\section*{Appendix: Resistive drop in a tungsten supply plane fed by a square via array}

\subsection*{Problem}

A model tungsten plane, buried in alumina that is treated as a perfect insulator, distributes a positive supply to a load. Vias on a square array of pitch $P$ feed the plane from below. The load draws current upward from the plane at a uniform density $J$, measured per unit area of the plane. The data are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Value \\
\hline
Via pitch & $P$ & 1.27 mm \\
Via radius & $a$ & 0.1 mm \\
Load current density & $J$ & 20 A\,cm$^{-2}$ \\
Sheet resistance (assumed) & $R_s$ & 0.01 $\Omega$ per square \\
Permitted largest drop, part (d) & $u_{\mathrm{lim}}$ & 0.5 mV \\
\hline
\end{tabular}
\end{center}

All vias are held at the same potential, and the array extends periodically in both directions. Each via makes an equipotential circular contact to the plane. The square cell around a via is replaced by a circular cell of equal area, with no current crossing its rim. Find, within this circular-cell model,

\begin{enumerate}
\item[(a)] the cell radius $b$ and the current carried by one via;
\item[(b)] the largest drop in the plane, measured from the via contact;
\item[(c)] the power dissipated in the plane per cell, and the mean drop outside the contact;
\item[(d)] the smallest via radius that keeps the largest drop within $u_{\mathrm{lim}}$, with the other data unchanged.
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions.} The distance from the via axis is $r$, and $V(r)$ is the potential of the plane, taken as uniform through its thickness. The drop is $u(r)=V(a)-V(r)$, so that $u(a)=0$ and a positive $u$ means a lower supply voltage at the load. Current in the plane is counted positive outward.

\paragraph{(a) Cell radius and via current.} Equal areas require $\pi b^2=P^2$, hence
\begin{equation}
b=\frac{P}{\sqrt{\pi}}=\frac{1.27\ \mathrm{mm}}{\sqrt{\pi}}=0.7165\ \mathrm{mm}.
\end{equation}
One via supplies the whole load of its cell, including the part directly above the contact:
\begin{equation}
I_v=JP^2=(0.200\ \mathrm{A\,mm^{-2}})(1.27\ \mathrm{mm})^2=0.323\ \mathrm{A}.
\end{equation}

\paragraph{(b) Largest drop.} No current crosses the rim $r=b$. The current flowing outward through a circle of radius $r$ therefore equals the load drawn between that circle and the rim:
\begin{equation}
I(r)=\int_r^b J\,2\pi s\,ds=\pi J\,(b^2-r^2),\qquad a\le r\le b.
\end{equation}
This current is spread evenly over the circumference $2\pi r$. The current per unit width is $K(r)=I(r)/(2\pi r)$, and Ohm's law for the sheet gives
\begin{equation}
\frac{du}{dr}=R_sK(r)=\frac{JR_s}{2}\,\frac{b^2-r^2}{r}.
\end{equation}
Integration from the contact, where $u=0$, yields
\begin{equation}
u(r)=\frac{JR_s}{2}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].
\end{equation}
The slope $du/dr$ is positive for $a\le r<b$, so the largest drop lies at the rim. Setting $r=b$ and taking out the factor $b^2$ gives
\begin{equation}
u_{\max}=U_0\left[\ln\frac{b}{a}-\frac12+\frac{a^2}{2b^2}\right],\qquad U_0=\frac{JR_sb^2}{2}.
\end{equation}

The voltage scale is
\begin{equation}
U_0=\frac{(0.200\ \mathrm{A\,mm^{-2}})(0.01\ \Omega)(0.5134\ \mathrm{mm^2})}{2}=0.5134\ \mathrm{mV}.
\end{equation}
With $\ln(b/a)=1.969$ and $a^2/(2b^2)=0.0097$, the bracket equals $1.479$, and
\begin{equation}
u_{\max}=(0.5134\ \mathrm{mV})(1.479)=0.759\ \mathrm{mV}.
\end{equation}

A limiting case checks the prefactor. As $a$ approaches $b$, the bracket tends to $(1-a/b)^2$ to leading order, so that $u_{\max}\to JR_s(b-a)^2/2$. A straight strip of length $L$, fed at one end and drawing $J$, carries the current $J(L-s)$ per unit width at distance $s$ from the feed. Its end-to-end drop is
\begin{equation}
\int_0^L R_sJ(L-s)\,ds=\frac{JR_sL^2}{2},
\end{equation}
which agrees with the limit for $L=b-a$.

\paragraph{(c) Dissipation and mean drop.} The power dissipated per unit area of the plane is $R_sK^2$. The plane above the contact is equipotential and dissipates nothing by lateral flow. Per cell,
\begin{align}
W&=\int_a^b R_sK^2\,2\pi r\,dr
=\frac{\pi R_sJ^2}{2}\int_a^b\frac{(b^2-r^2)^2}{r}\,dr\nonumber\\
&=\frac{\pi R_sJ^2b^4}{2}\left[\ln\frac{b}{a}-\frac34+\frac{a^2}{b^2}-\frac{a^4}{4b^4}\right].
\end{align}
Since $I_v=\pi b^2J$, the prefactor is $I_vU_0$. Numerically,
\begin{equation}
W=(0.3226\ \mathrm{A})(0.5134\ \mathrm{mV})(1.239)=0.205\ \mathrm{mW}.
\end{equation}

The same power follows from an energy balance. Current enters the annulus at potential $V(a)$ and leaves it at $V(r)$, so each area element $dA$ accounts for a loss $Ju\,dA$. The mean drop over the annulus is therefore $W$ divided by the current drawn there:
\begin{equation}
\bar u=\frac{W}{\pi J(b^2-a^2)}=\frac{0.2051\ \mathrm{mW}}{0.3163\ \mathrm{A}}=0.649\ \mathrm{mV}.
\end{equation}

\paragraph{(d) Smallest via radius.} Let $x=a/b$. The condition $u_{\max}=u_{\mathrm{lim}}$ becomes
\begin{equation}
f(x)=-\ln x-\frac12+\frac{x^2}{2}=\frac{u_{\mathrm{lim}}}{U_0}=\frac{0.5\ \mathrm{mV}}{0.5134\ \mathrm{mV}}=0.9739.
\end{equation}
The derivative $f'(x)=x-1/x$ is negative for $0<x<1$. Thus $f$ falls steadily from infinity at $x\to0$ to zero at $x=1$, and the equation has one root in this interval. Numerical solution gives $x=0.2355$, hence
\begin{equation}
a_{\min}=xb=(0.2355)(0.7165\ \mathrm{mm})=0.169\ \mathrm{mm}.
\end{equation}
Because $f$ decreases with $x$, a smaller via would exceed the permitted drop.

The via radius $a$ is varied in the figure, which shows the largest drop $u_{\max}$ at fixed $P=1.27$ mm, $J=20$ A\,cm$^{-2}$ and $R_s=0.01$ $\Omega$ per square. The drop falls steeply for narrow vias and more gently for wide ones, and it meets the limit of 0.5 mV at $a_{\min}=0.169$ mm.

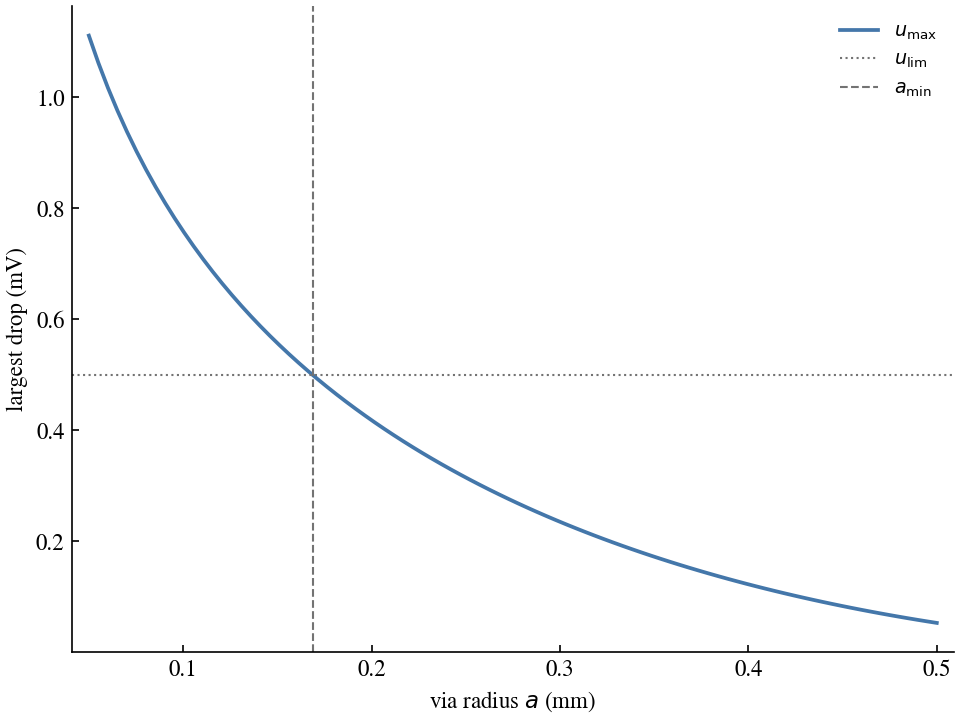

\subsection*{Results}

For the assumed sheet resistance, the circular-cell model gives a via current of 0.323 A, a largest drop of 0.759 mV, a mean drop of 0.649 mV and a dissipation of 0.205 mW per cell. Limiting the largest drop to 0.5 mV requires a via radius of at least 0.169 mm. At fixed $J$, $a$ and $b$, both drops and the dissipation are proportional to $R_s$.